Scaling law of the anomalous Hall resistivity

1. Quantities and sign conventions

A metal film of thickness t lies in the xy plane and is uniformly magnetized along +z; the axes are right-handed. A current density j_x flows along a strip of the film, and no current flows across it. The longitudinal resistivity ρ and the anomalous Hall resistivity ρ_AH are defined by

ρ = ρ_xx = E_x/j_x,   ρ_AH = ρ_yx = E_y/j_x,   (1)

where E is the electric field in the film. The Lorentz force is left out throughout, so E_y is the transverse field that the magnetization produces through the band structure and the collisions. In a strip of width w the current is I = j_x w t, and the Hall voltage, defined as V_H = E_y w, is

V_H = ρ_AH I/t.   (2)

The resistivity will be split into a residual part ρ₀, due to static defects, and a thermal part ρ_T, due to lattice vibrations. The derivation gives ρ_AH as a function of these two parts. It first relates ρ_AH to the conductivity tensor, then finds that tensor from the Boltzmann equation, and finally inserts the dependence of the collision rates on the amount of disorder.

The electron charge is −e, with e > 0, and ẑ is the unit vector along z. For a vector G in the film plane we write JG = ẑ × G. The operator J turns G counterclockwise by a quarter turn, taking (G_x, G_y) to (−G_y, G_x). Two quarter turns reverse a vector, so J² = −1, and expressions in J can be multiplied and inverted like complex numbers. A plain number added to J stands for that number times the unit matrix.

2. From conductivity to resistivity

The conductivity tensor is defined by j = σE. We take the film to be unchanged by a quarter turn about z, so σ commutes with J. This requires σ_yy = σ_xx and σ_yx = −σ_xy, that is,

σ = σ_xx − σ_xy J.   (3)

Since (σ_xx − σ_xy J)(σ_xx + σ_xy J) = σ_xx² + σ_xy², the inverse of σ is (σ_xx + σ_xy J)/(σ_xx² + σ_xy²). The yx element of J is +1, and the definitions (1) give

ρ = σ_xx/(σ_xx² + σ_xy²),   ρ_AH = σ_xy/(σ_xx² + σ_xy²).   (4)

Define the Hall ratio θ = ρ_AH/ρ, which by (4) also equals σ_xy/σ_xx. The common denominator is σ_xx²(1 + θ²), and therefore

ρ = 1/[σ_xx(1 + θ²)],   ρ_AH = σ_xy ρ²(1 + θ²).   (5)

To first order in θ, then, ρ = 1/σ_xx and ρ_AH = σ_xy ρ². A term in σ_xy that is proportional to σ_xx gives a term in ρ_AH proportional to ρ. A constant term in σ_xy gives a term proportional to ρ².

3. Premises of the transport model

P1. Band. The electrons occupy one band, with one state per wave vector k, energy ε = ħ²k²/(2m) and group velocity v = ħk/m. Their density is n = ∫ f₀ d³k/(2π)³, where f₀ is the equilibrium Fermi function. The gas is degenerate, so collision rates are taken at the Fermi wave number k_F = (6π²n)^(1/3). The film is treated as a homogeneous three-dimensional conductor.

P2. Motion. The mean free path ℓ satisfies k_F ℓ ≫ 1, and the Boltzmann equation is used to first order in E. Between collisions an electron obeys the semiclassical equations

ħ dk/dt = −eE,   dr/dt = v − (dk/dt) × Ω = v + (e/ħ) E × Ω.   (6)

Here Ω(k) is the Berry curvature, a property of the band that has the dimension of an area. It is taken along z, and (6) fixes its sign convention.

P3. Disorder. The scattering potential is U = U₀ + U_T, a sum of two statistically independent parts with zero mean. The static part U₀ comes from identical defects placed independently at random, with number density N. The thermal part U_T is linear in the displacements of a harmonic lattice in equilibrium, which makes it a Gaussian random field. It is treated as frozen during a collision, so all collisions are elastic. The index i = 0 or T labels the two families of scatterers.

P4. Collision rates. Let u and u′ be unit vectors along k before and after a collision, and let ⟨…⟩′ denote the average over all directions u′. The disorder-averaged transition rate W is normalized so that ⟨W⟩′ is the total rate of leaving the state u. Its angular form is taken to be

W(u→u′) = p₀(u·u′) + p_T(u·u′) + 3K ẑ·(u′ × u),   (7)

with W nowhere negative. The functions p_i are symmetric under exchange of u and u′. The last term is antisymmetric and is called skew scattering: for K > 0 it favors clockwise deflection as seen from +z. The symmetric part is kept at second order in U, and the antisymmetric part through fourth order.

P5. Side jump. A collision with a scatterer of family i, occurring at the rate p_i, also displaces the electron sideways by

δr_i = λ_i ẑ × (k′ − k).   (8)

The constant λ_i has the dimension of an area and may differ between the two families.

P6. Small Hall ratio. The contributions of Berry curvature, side jump and skew scattering to θ are each small compared with 1, and the scaling law is taken to first order in them.

P7. What is varied. Changing the sample changes N. Changing the temperature changes the amplitude of the pair correlation of U_T, with its spatial shape held fixed. The magnetization, n, m, Ω, λ₀, λ_T and the potential of a single defect stay constant.

4. How the rates depend on the amount of disorder

The Born series writes the scattering amplitude as a sum of terms with one, two, three or more factors of U. The rate is proportional to the squared modulus of this amplitude. Its term of order r therefore contains r factors of U, and averaging over the disorder replaces them by the r-point correlation function of U.

Any such correlation function is a sum of products of cumulants, the connected parts of the correlations. Three standard properties of cumulants apply under P3. The cumulants of independent fields add. For defects placed independently at random, every cumulant is proportional to N. For a Gaussian field, all cumulants above the second vanish.

At second order the rate is given by Fermi's golden rule and contains the squared modulus of the matrix element of U between k and k′. Because U is Hermitian, this is symmetric in k and k′ and adds nothing to K. The pair correlation of U is the sum of a static and a thermal part, which gives the sum p₀ + p_T in (7). We define a transport rate for each family, the total rate Γ and the relaxation time τ by

ν_i = ⟨p_i (1 − u·u′)⟩′,   Γ = 1/τ = ν₀ + ν_T.   (9)

By P7, ν₀ is proportional to N, and ν_T is proportional to the amplitude of the thermal pair correlation. The two rates can thus serve as measures of the two amounts of disorder.

At third order the correlation function equals the third cumulant, because U has zero mean. The thermal part has no third cumulant. The static part gives a contribution to K that is proportional to N, and hence to ν₀.

At fourth order there are two kinds of term. The fourth cumulant is again static and proportional to ν₀. The remaining terms are products of two pair correlations. Each pair correlation is a part proportional to ν₀ plus a part proportional to ν_T, so the products are proportional to ν₀², ν₀ν_T and ν_T². Collecting all these terms gives

K = αν₀ + κ_00 ν₀² + κ_0T ν₀ν_T + κ_TT ν_T².   (10)

The constant α is a pure number and the three constants κ are times. By P7 none of them depends on N or on temperature. Equation (10) has no term linear in ν_T, because such a term would need a thermal cumulant above the second.

5. The collision term

For elastic scattering, the rate of change of the occupation f at a given energy is the flow into the state u minus the flow out of it:

C[f] = ⟨W(u′→u) f(u′) − W(u→u′) f(u)⟩′.   (11)

We need its action on a distribution of the form f = G·u, with G a fixed vector in the film plane.

Consider the symmetric part first. The function p_i depends on the angle between u and u′, so the component of u′ perpendicular to u averages to zero. The parallel component is (u·u′)u. With the definition (9),

⟨p_i (u′ − u)⟩′ = −ν_i u.   (12)

The symmetric part of (11) is therefore −Γ G·u.

In the antisymmetric part, the outflow term vanishes because ⟨u′⟩′ = 0. The inflow term is 3K⟨ẑ·(u × u′)(G·u′)⟩′. On the unit sphere the square of each Cartesian component averages to 1/3 and mixed products average to zero, so ⟨u′(G·u′)⟩′ = G/3. The inflow term becomes K ẑ·(u × G) = −K u·JG. Adding the two parts,

C[G·u] = −u·(Γ + KJ)G.   (13)

Collisions thus damp a drift at the rate Γ and turn it clockwise at the rate K.

6. The two effects of the side jump

The first effect is an extra velocity. An electron in state k makes jumps (8) at the rates p_i, and its mean displacement per unit time is the sum of ⟨p_i δr_i⟩′ over both families. Equation (12) evaluates each average and gives

v_sj = −(λ₀ν₀ + λ_T ν_T) ẑ × k = −s ẑ × v,
s = (m/ħ)(λ₀ν₀ + λ_T ν_T).   (14)

The pure number s measures the sideways velocity relative to the forward velocity.

The second effect is a change of energy. During a jump the field does the work −eE·δr_i on the electron, so the collision connects a state of energy ε with one of energy ε − eE·δr_i. Write D = −∂f₀/∂ε, a positive function peaked at the Fermi energy. To first order in E, the equilibrium occupation of the second state exceeds that of the first by eD E·δr_i. Inflow and outflow then fail to cancel even for f₀, and averaging with the rates p_i gives an additional collision term

C_sj = eD E·v_sj = eDs v·JE.   (15)

The last step uses (14) and the identity E·(ẑ × v) = −v·(ẑ × E).

7. The conductivity tensor

In a uniform steady state, the change of f caused by the field balances the change caused by collisions. To first order in E the field term is (dk/dt)·∇_k f₀ = eD E·v. Writing f = f₀ + f₁, the Boltzmann equation is

eD E·v = C[f₁] + C_sj.   (16)

We try f₁ = Dħ k·v_d = Dm v·v_d, which describes a Fermi sphere shifted by a drift velocity v_d. At each energy this has the form G·u, so (13) gives C[f₁] = −Dm v·(Γ + KJ)v_d. Every term of (16) is now D times the scalar product of v with a fixed vector. The equation holds for all directions of v if

(Γ + KJ)v_d = −(e/m)(1 − sJ)E.   (17)

The current density is −e times the integral of f multiplied by the total velocity. That velocity has three parts: the group velocity, the side-jump velocity (14) and the Berry-curvature term in (6).

The group velocity is odd in k and contributes nothing when weighted with f₀. To weight it with f₁, use Dħv = −∇_k f₀ and integrate by parts:

∫ f₁ v d³k/(2π)³ = −∫ (k·v_d) ∇_k f₀ d³k/(2π)³ = n v_d.

The side-jump velocity is −s ẑ × v, so the same integral gives −s n Jv_d for it. Together these two parts carry the current density −en(1 − sJ)v_d.

The Berry-curvature term is already of first order in E and is weighted with f₀. Since E × ẑ = −JE, it carries the current density −σ_int JE, where

σ_int = −(e²/ħ) ∫ f₀ Ω_z d³k/(2π)³.   (18)

This intrinsic conductivity contains no collision rate. Solving (17) for v_d and adding the currents gives the tensor

σ = (ne²/m)(1 − sJ)²(Γ + KJ)⁻¹ − σ_int J.   (19)

One factor (1 − sJ) comes from the extra velocity and the other from the change of energy.

We now apply P6. To first order, (1 − sJ)² = 1 − 2sJ and (Γ + KJ)⁻¹ = τ(1 − KτJ). Comparison with (3) gives

σ_xx = ne²τ/m,   σ_xy = σ_int + σ_xx(2s + Kτ).   (20)

Reversing the signs of s, K and σ_int together is the same as replacing J by −J in (19). The Hall resistivity is therefore odd in these three quantities taken together, and the first terms dropped from it are of third order.

With ρ = 1/σ_xx and Γ from (9), the resistivity obeys Matthiessen's rule:

ρ = ρ₀ + ρ_T,   ρ_i = mν_i/(ne²).   (21)

Each rate can now be replaced by its partial resistivity, ν_i = (ne²/m)ρ_i. Define the constants

c_i = 2ne²λ_i/ħ,   d_00 = (ne²/m)κ_00,   (22)

and define d_0T and d_TT from κ_0T and κ_TT in the same way. All five are conductivities. Equation (14) becomes 2s = c₀ρ₀ + c_T ρ_T. The skew term of (20) is σ_xx Kτ = mK/(ne²ρ²), with K taken from (10). The Hall conductivity is then

σ_xy = σ_int + (c₀ρ₀ + c_T ρ_T)/ρ + αρ₀/ρ² + (d_00 ρ₀² + d_0T ρ₀ρ_T + d_TT ρ_T²)/ρ².   (23)

If both rates are multiplied by a common factor, the term in α changes in proportion to τ and all other terms stay the same. In this sense the intrinsic term, the side-jump term and the terms in d are independent of τ. The side-jump term and the terms in d can still change when the ratio ρ_T/ρ₀ changes.

8. One family of scatterers: the two-term law

With static defects alone, ρ_T = 0 and ρ = ρ₀. Equation (23) reduces to

σ_xy = ασ_xx + σ_int + c₀ + d_00.

The first term is proportional to τ and the rest is constant. Multiplying by ρ², as (5) prescribes at first order, gives

ρ_AH = aρ + bρ²,   a = α,   b = σ_int + c₀ + d_00.   (24)

This law describes a series of samples in which ρ is varied through the density of one kind of defect. Its linear term is skew scattering from single defects. Its quadratic term combines the intrinsic conductivity, the side jump and the skew scattering that arises from products of pair correlations.

9. Static and thermal scatterers: the four-term law

With both families present, multiply (23) by ρ² = (ρ₀ + ρ_T)²:

ρ_AH = αρ₀ + σ_int(ρ₀ + ρ_T)² + (c₀ρ₀ + c_T ρ_T)(ρ₀ + ρ_T) + d_00 ρ₀² + d_0T ρ₀ρ_T + d_TT ρ_T².

The intrinsic term expands to σ_int(ρ₀² + 2ρ₀ρ_T + ρ_T²). The side-jump term expands to c₀ρ₀² + (c₀ + c_T)ρ₀ρ_T + c_T ρ_T². Collecting equal powers gives the scaling law

ρ_AH = αρ₀ + β₀ρ₀² + γρ₀ρ_T + β₁ρ_T²,   (25)

with the coefficients

β₀ = σ_int + c₀ + d_00,
γ = 2σ_int + c₀ + c_T + d_0T,
β₁ = σ_int + c_T + d_TT.   (26)

The coefficient α is a pure number, and β₀, γ and β₁ are conductivities. The range of validity is that of P1 to P7: semiclassical transport in one degenerate isotropic band, elastic scattering by one kind of static defect and by independent Gaussian thermal disorder, a small Hall ratio, and fixed magnetization and band parameters. Within that range the four coefficients are the same for every sample and temperature.

10. Consequences

Finding the coefficients. At ρ_T = 0, dividing (25) by ρ₀ gives

ρ_AH/ρ₀ = α + β₀ρ₀.   (27)

Across a series of samples this is a straight line in ρ₀, with intercept α and slope β₀. For one sample, let Δρ_AH be the change in ρ_AH from its value at ρ_T = 0. Then

Δρ_AH/ρ_T = γρ₀ + β₁ρ_T.   (28)

This is a straight line in ρ_T, with intercept γρ₀ and slope β₁. The two lines determine all four coefficients.

What the coefficients determine. From (26), γ − β₀ − β₁ = d_0T − d_00 − d_TT. The intrinsic and side-jump terms cancel in this combination, so within the model a nonzero value shows that the terms in d are present. On the other hand, adding any constant to σ_int and subtracting it from both c₀ and c_T leaves all of (26) unchanged. The scaling law by itself therefore cannot separate the intrinsic conductivity from the side jump.

Reduction to a shorter law. The quadratic part of (25) is a constant times ρ² when β₀ = β₁ = γ/2. This holds, for example, if c₀ = c_T and d_00 = d_TT = d_0T/2. The law then reads ρ_AH = αρ₀ + β₁ρ². Its first term contains ρ₀, so even in this case it differs from (24) with the total resistivity inserted.

A temperature sweep on one sample. Here ρ₀ is fixed and ρ_T = ρ − ρ₀. Substitution in (25) gives

ρ_AH = P + Lρ + β₁ρ²,
L = (γ − 2β₁)ρ₀,   P = αρ₀ + (β₀ − γ + β₁)ρ₀².   (29)

The coefficient L of the linear term does not contain α, which appears in the constant P instead. Suppose that the two-term form ρ_AH/ρ = a_fit + b_fit ρ is nevertheless passed through two points of the sweep, at resistivities ρ₁ and ρ₂. By (29), ρ_AH/ρ = P/ρ + L + β₁ρ. The straight line that agrees with 1/ρ at both points is 1/ρ₁ + 1/ρ₂ − ρ/(ρ₁ρ₂), so

a_fit = L + P(1/ρ₁ + 1/ρ₂),   b_fit = β₁ − P/(ρ₁ρ₂).   (30)

These fitted values depend on the sample and on the two points chosen, whereas α and β₁ do not.

11. Numerical illustration: a model of epitaxial Fe films on MgO

Take a thickness series of model films that stand for epitaxial Fe on MgO, magnetized to saturation along the film normal. The MgO substrate, with a compiled band gap of 7.83 eV (Miglio 2020), is treated as carrying no current. All transport parameters below are assumed, so the results belong to the model and are not properties of iron.

Let each film have N_b defects per unit volume in its interior and N_s defects per unit area at its two interfaces together. The interface defects are assumed to be of the same kind as the interior ones and are counted as spread uniformly through the thickness. Then N = N_b + N_s/t, and because ρ₀ is proportional to N,

ρ₀ = ρ_b(1 + t_c/t),   t_c = N_s/N_b,   (31)

where ρ_b is the residual resistivity due to the interior defects. The assumed parameters are:

n = 10²³ cm⁻³, with m equal to the free-electron mass
ρ_b = 1.0 μΩ cm and t_c = 50 nm
α = −0.004 and σ_int = 800 S/cm
λ₀ = 0.1 Å² and λ_T = 0.02 Å²
d_00 = 200 S/cm, d_0T = 100 S/cm and d_TT = 50 S/cm

Equation (22) gives c₀ = 487 S/cm and c_T = 97.4 S/cm. Equation (26) then gives β₀ = 1487 S/cm, γ = 2284 S/cm and β₁ = 947 S/cm.

Three thermal states are assumed, the same for every film: a cold state with ρ_T = 0, an intermediate state with ρ_T = 5.0 μΩ cm and a warm state with ρ_T = 10.0 μΩ cm. Equations (31) and (25) give the following values, with ρ_AH in nΩ cm in the last three columns.

t (nm) | ρ₀ (μΩ cm) | cold | intermediate | warm
5 | 11.0 | 135.9 | 285.2 | 481.9
10 | 6.0 | 29.5 | 121.7 | 261.3
25 | 3.0 | 1.4 | 59.3 | 164.6
50 | 2.0 | -2.1 | 44.5 | 138.4

In the cold state the negative linear term competes with the positive quadratic term. By (27) they cancel at ρ₀ = −α/β₀ = 2.69 μΩ cm, which by (31) corresponds to t = 29.6 nm. The thickest film lies beyond this point, so its ρ_AH is negative when cold. It turns positive on warming, with no change in the magnetization or in any coefficient.

Only the cold curve crosses zero, at t = 29.6 nm, when the Hall ratio θ = ρ_AH/ρ from (25) and (31) is plotted against thickness with ρ_b, t_c and the four coefficients held fixed. The intermediate and warm curves, for ρ_T = 5.0 and 10.0 μΩ cm, stay positive because the terms γρ₀ρ_T and β₁ρ_T² outweigh the negative term αρ₀. All three curves rise toward thin films, where the interface defects increase ρ₀.

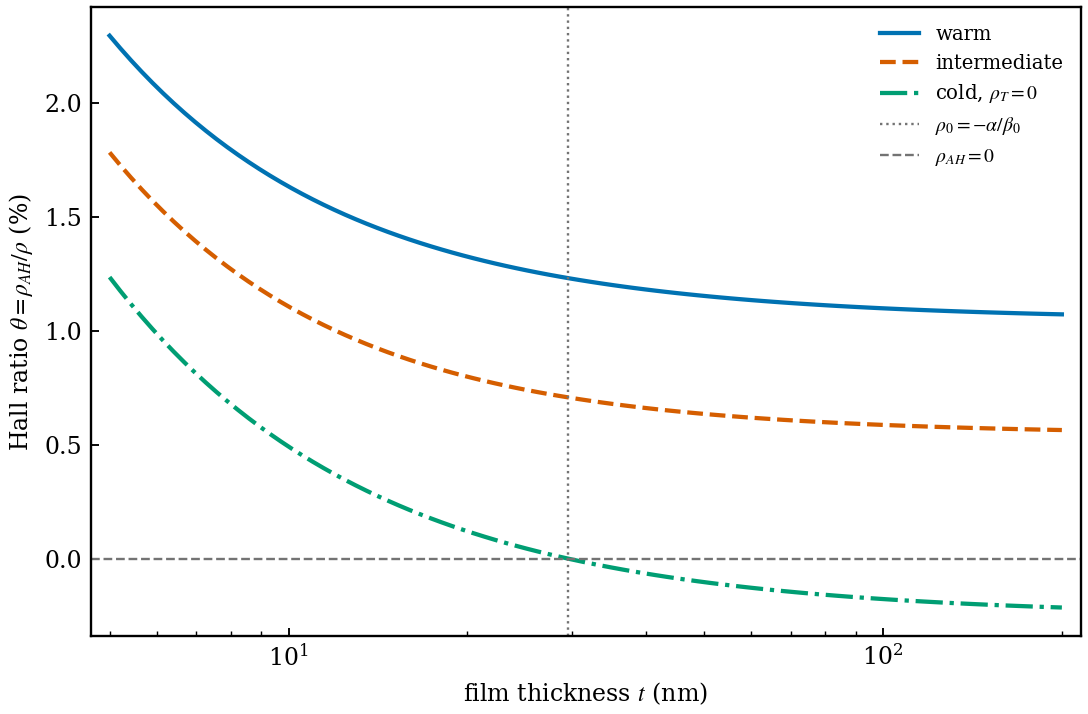

For the 5 nm film in the warm state, the four terms of (25) are

αρ₀ = -44.0 nΩ cm,
β₀ρ₀² = 179.9 nΩ cm,
γρ₀ρ_T = 251.3 nΩ cm,
β₁ρ_T² = 94.7 nΩ cm.

The mixed term is the largest. The sum is 481.9 nΩ cm, and by (2) a current of 1 mA gives a Hall voltage of 0.964 mV.

This is the most resistive case in the table and so has the shortest mean free path. With ℓ = ħk_F τ/m it has k_F ℓ = 64, in agreement with P2. Its Hall ratio is θ = 0.0229, in agreement with P6. Inverting the tensor (19) without the first-order expansion changes its ρ_AH by 0.051 percent.

For the same film, passing the two-term form through the intermediate and warm points gives, by (30), a_fit = 0.00144 and b_fit = 1024 S/cm. The fitted linear coefficient is positive although the skew coefficient α is negative, and b_fit exceeds both β₁ and σ_int.

The two straight lines of the four-term law recover the model's coefficients from the same table. Equation (27), applied to the cold values of the thinnest and thickest films, gives α = −0.0040 and β₀ = 1487 S/cm. Equation (28), applied to the three states of the thinnest film, gives γ = 2284 S/cm and β₁ = 947 S/cm.